\section*{Worked problem: O-atom flux to a silicon wafer under a 172 nm lamp}

\subsection*{Statement}

A vacuum-ultraviolet lamp shines through a flat window onto a silicon wafer parallel to it. The gap between them holds O$_2$ diluted in N$_2$. Photons split O$_2$ in the gas, and the O atoms diffuse to the wafer, where they oxidise the silicon. The operating conditions are:

\begin{itemize}
\item wavelength $\lambda$ = 172 nm, and irradiance $E$ = 10 mW/cm$^2$ entering the gas at the window;
\item O$_2$ mole fraction $y$ = 5 percent, the rest N$_2$;
\item total pressure $p$ = 100 torr and uniform gas temperature $T$ = 300 K;
\item gap $h$ = 5 mm, and exposure time $t$ = 60 s.
\end{itemize}

The model system has three assumed parameters:

\begin{itemize}
\item an O$_2$ absorption cross-section $\sigma$ = 5 × 10⁻¹⁹ cm$^2$ at the lamp wavelength (assumed);
\item a three-body rate coefficient $k_3$ = 6 × 10⁻³⁴ cm$^6$/s for the loss of O by $\mathrm{O}+\mathrm{O_2}+\mathrm{M}\to\mathrm{O_3}+\mathrm{M}$, the same for every collision partner M (assumed);
\item a diffusion coefficient $D_0$ = 0.3 cm$^2$/s of O in the mixture at the temperature $T$ and the reference pressure $p_0$ = 760 torr (assumed).
\end{itemize}

Find:

\begin{enumerate}
\item[(a)] the photon flux $I$, the absorption coefficient $a$ and the diffusion length $1/b$ of the O atoms;
\item[(b)] the flux $J$ of O atoms to the wafer, and the number delivered per unit area during the exposure;
\item[(c)] a pressure that brings the flux close to its largest value when the gap, the mixture, the temperature and the lamp stay the same.
\end{enumerate}

\subsection*{Premises and conventions}

The coordinate $x$ runs from the window, $x=0$, to the wafer, $x=h$. The problem is one-dimensional and steady. A flux is positive towards the wafer. The following premises define the model.

\begin{itemize}
\item Light travels along $x$, is absorbed by O$_2$ alone, and is not reflected at the wafer.
\item Each absorbed photon yields two O atoms, which are treated as one species.
\item The O$_2$ density is uniform and constant. O atoms are lost in the gas by the three-body reaction alone, and ozone does not give them back.
\item The gas does not flow along $x$, and the window consumes no O atoms.
\item The wafer absorbs every O atom that reaches it, which is expressed by zero O density at $x=h$.
\end{itemize}

\subsection*{Solution (a): the three inputs of the flux formula}

One photon carries the energy $h_{\mathrm P}c/\lambda$, where $h_{\mathrm P}$ is the Planck constant. This is 7.21 eV. The photon flux entering the gas is therefore
\begin{equation}
I=\frac{E\lambda}{h_{\mathrm P}c},
\end{equation}
which equals 8.66 × 10¹⁵ cm$^{-2}$\,s$^{-1}$.

The ideal-gas law gives the total number density $N=p/(k_{\mathrm B}T)$ = 3.22 × 10¹⁸ cm$^{-3}$. The O$_2$ density is $yN$ = 1.61 × 10¹⁷ cm$^{-3}$. With the Beer--Lambert law written to base $e$, the absorption coefficient is
\begin{equation}
a=\sigma yN,
\end{equation}
or 0.0805 cm$^{-1}$. The optical depth of the gap is $ah$ = 0.0402.

An O atom is lost in the gas at the first-order rate
\begin{equation}
k=k_3\,(yN)\,N,
\end{equation}
which equals 311 s$^{-1}$. At fixed temperature the diffusion coefficient of a dilute gas varies as $1/p$, so that $D=D_0p_0/p$ = 2.28 cm$^2$/s. The inverse diffusion length is defined by
\begin{equation}
b=\sqrt{k/D}.
\end{equation}
Its unit follows from $\mathrm{s^{-1}}/(\mathrm{cm^2\,s^{-1}})=\mathrm{cm^{-2}}$ under the root. The values are $b$ = 11.7 cm$^{-1}$ and $1/b$ = 0.856 mm, and the gap measures $bh$ = 5.84 diffusion lengths.

\subsection*{Solution (b): derivation of the flux}

The photon flux at depth $x$ is $Ie^{-ax}$. Its loss per unit length is $aIe^{-ax}$, and two atoms per photon give the source
\begin{equation}
G(x)=2aI\,e^{-ax}.
\end{equation}
The O density $n(x)$ then obeys
\begin{equation}
D\,n''-k\,n+G=0,\qquad n'(0)=0,\qquad n(h)=0.
\label{eq:ode}
\end{equation}
The wanted flux is $J=-D\,n'(h)$. It can be found without first solving for $n$. Take the weight
\begin{equation}
w(x)=\frac{\cosh(bx)}{\cosh(bh)},
\end{equation}
which satisfies $w''=b^2w$, $w'(0)=0$ and $w(h)=1$. Multiply the differential equation by $w$, integrate over the gap, and integrate the first term by parts twice:
\begin{equation}
D\big[w\,n'-w'\,n\big]_0^h+\int_0^h\left(Dw''-kw\right)n\,dx+\int_0^h G\,w\,dx=0.
\end{equation}
The middle integral vanishes because $Db^2=k$. In the bracket, the lower limit vanishes because $n'(0)=w'(0)=0$. The upper limit leaves $D\,n'(h)=-J$, because $n(h)=0$ and $w(h)=1$. Hence
\begin{equation}
J=\int_0^h G(x)\,w(x)\,dx
=\frac{2aI}{\cosh(bh)}\int_0^h e^{-ax}\cosh(bx)\,dx .
\label{eq:weight}
\end{equation}
The weight $w(x)$ is thus the probability that an atom created at $x$ reaches the wafer.

For $a\neq b$ the integrand has the antiderivative
\begin{equation}
-\frac{e^{-ax}\left[a\cosh(bx)+b\sinh(bx)\right]}{a^2-b^2},
\end{equation}
as differentiation confirms. Inserting the limits gives
\begin{equation}
\boxed{\,J=\frac{2aI\left\{a-e^{-ah}\left[a\cosh(bh)+b\sinh(bh)\right]\right\}}{(a^2-b^2)\cosh(bh)}\,}
\label{eq:J}
\end{equation}
For $a=b$ the integral in \eqref{eq:weight} gives instead
\begin{equation}
J=\frac{I}{\cosh(ah)}\left[ah+\tfrac12\left(1-e^{-2ah}\right)\right].
\end{equation}

In \eqref{eq:J} the factors of $a$ and $b$ have the combined unit $\mathrm{cm^{-2}}/\mathrm{cm^{-2}}$, so $J$ has the unit of $I$. With the values from part (a),
\begin{equation}
J=1.15 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
During the exposure the wafer receives $Jt$ = 6.93 × 10¹⁵ O atoms per cm$^2$.

\paragraph{Check by an atom balance.}
Solving \eqref{eq:ode} directly gives the density profile
\begin{equation}
n(x)=\frac{2aI}{D(a^2-b^2)}\left[C\cosh(bx)-\frac ab\sinh(bx)-e^{-ax}\right],
\end{equation}
\begin{equation}
C=\frac{e^{-ah}+(a/b)\sinh(bh)}{\cosh(bh)}.
\end{equation}
Integrating this profile gives the gas-phase loss $k\int_0^h n\,dx$ = 5.68 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. The total production is $2I(1-e^{-ah})$ = 6.83 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, which equals the sum of this loss and $J$. The wafer therefore receives 16.9 percent of the atoms produced.

\subsection*{Solution (c): choice of pressure}

\paragraph{Bounds on the flux.}
Everywhere in the gap $e^{-ah}\le e^{-ax}\le 1$. Inserting these bounds in \eqref{eq:weight} gives
\begin{equation}
e^{-ah}J_{\mathrm u}\le J\le J_{\mathrm u},\qquad
J_{\mathrm u}=\frac{2aI}{b}\tanh(bh).
\label{eq:bounds}
\end{equation}
Here $J_{\mathrm u}$ is the flux for uniform production at the rate $2aI$. At the pressure of part (b), $J_{\mathrm u}$ = 1.19 × 10¹⁴ cm$^{-2}$\,s$^{-1}$ and $e^{-ah}$ = 0.961, so $J_{\mathrm u}$ can stand in for $J$ with a known bound on the error.

\paragraph{Pressure dependence.}
At fixed temperature and composition,
\begin{equation}
a\propto p,\qquad k\propto p^2,\qquad D\propto p^{-1},\qquad b\propto p^{3/2}.
\end{equation}
Raising the pressure creates more atoms per unit volume, but it also shortens the diffusion length. With $u=bh$, the pressure varies as $u^{2/3}$, and therefore
\begin{equation}
J_{\mathrm u}\propto\frac{p}{p^{3/2}}\tanh u\propto u^{-1/3}\tanh u .
\end{equation}
Setting the derivative of the logarithm to zero gives
\begin{equation}
\frac{2}{\sinh 2u}-\frac{1}{3u}=0
\quad\Longrightarrow\quad
\sinh 2u=6u .
\end{equation}
The function $\sinh(2u)/(2u)$ rises steadily from 1 for $u>0$, so it takes the value 3 once. The derivative is positive below this root and negative above it, and the root is the maximum of $J_{\mathrm u}$. Its value is $u_*$ = 1.419.

Because $u\propto p^{3/2}$, the corresponding pressure is
\begin{equation}
p_*=p\left(\frac{u_*}{bh}\right)^{2/3},
\end{equation}
which equals 39.0 torr. The absorption coefficient becomes $a_*=a\,p_*/p$ = 0.0313 cm$^{-1}$, and $b_*=u_*/h$ = 2.84 cm$^{-1}$. Formula \eqref{eq:J} then gives
\begin{equation}
J(p_*)=1.69 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}},
\end{equation}
which is 1.46 times the flux of part (b).

\paragraph{How close this is to the best flux.}
By \eqref{eq:bounds}, the flux at any pressure obeys $J(p)\le J_{\mathrm u}(p)\le J_{\mathrm u}(p_*)$, while $J(p_*)\ge e^{-a_*h}J_{\mathrm u}(p_*)$. The flux at $p_*$ is thus at least the fraction $e^{-a_*h}$ = 0.984 of the largest flux that the model allows at any pressure. A numerical maximisation of the full formula \eqref{eq:J} places the maximum at 38.6 torr.

How strongly does the flux change when the pressure departs from $p_*$? The plot shows $J$ from \eqref{eq:J} and its upper bound $J_{\mathrm u}$ against the total pressure, for the same lamp, a gap of 5 mm, an O$_2$ mole fraction of 5 percent and a temperature of 300 K. Both curves rise steeply to a rounded maximum near $p_*$ and fall more slowly beyond it, while $J$ drops further below $J_{\mathrm u}$ as the pressure grows.

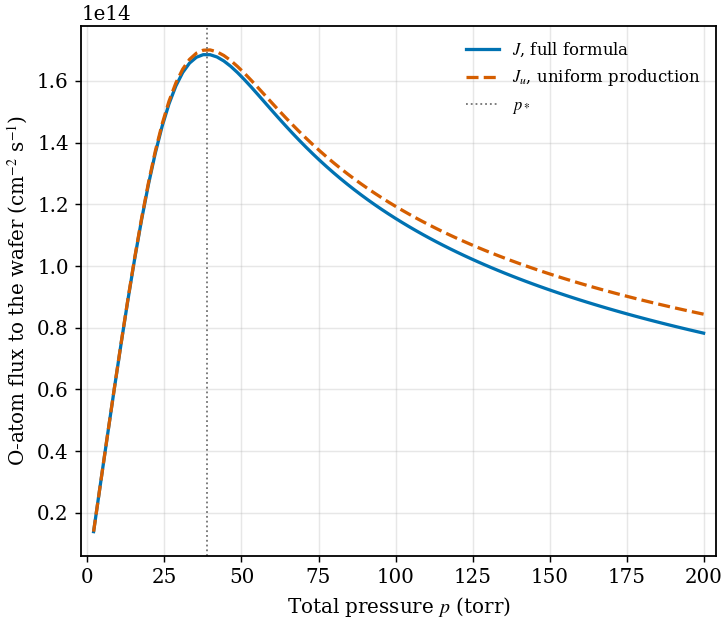

\subsection*{Answers}

\begin{enumerate}
\item[(a)] $I$ = 8.66 × 10¹⁵ cm$^{-2}$\,s$^{-1}$, $a$ = 0.0805 cm$^{-1}$, $1/b$ = 0.856 mm.
\item[(b)] $J$ = 1.15 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, and 6.93 × 10¹⁵ O atoms per cm$^2$ during the exposure.
\item[(c)] $p_*$ = 39.0 torr, with $J(p_*)$ = 1.69 × 10¹⁴ cm$^{-2}$\,s$^{-1}$.
\end{enumerate}

These values belong to the model with the assumed $\sigma$, $k_3$ and $D_0$. Formula \eqref{eq:J} holds for any values of $a$, $b$ and $h$ with $a\neq b$ under the stated premises.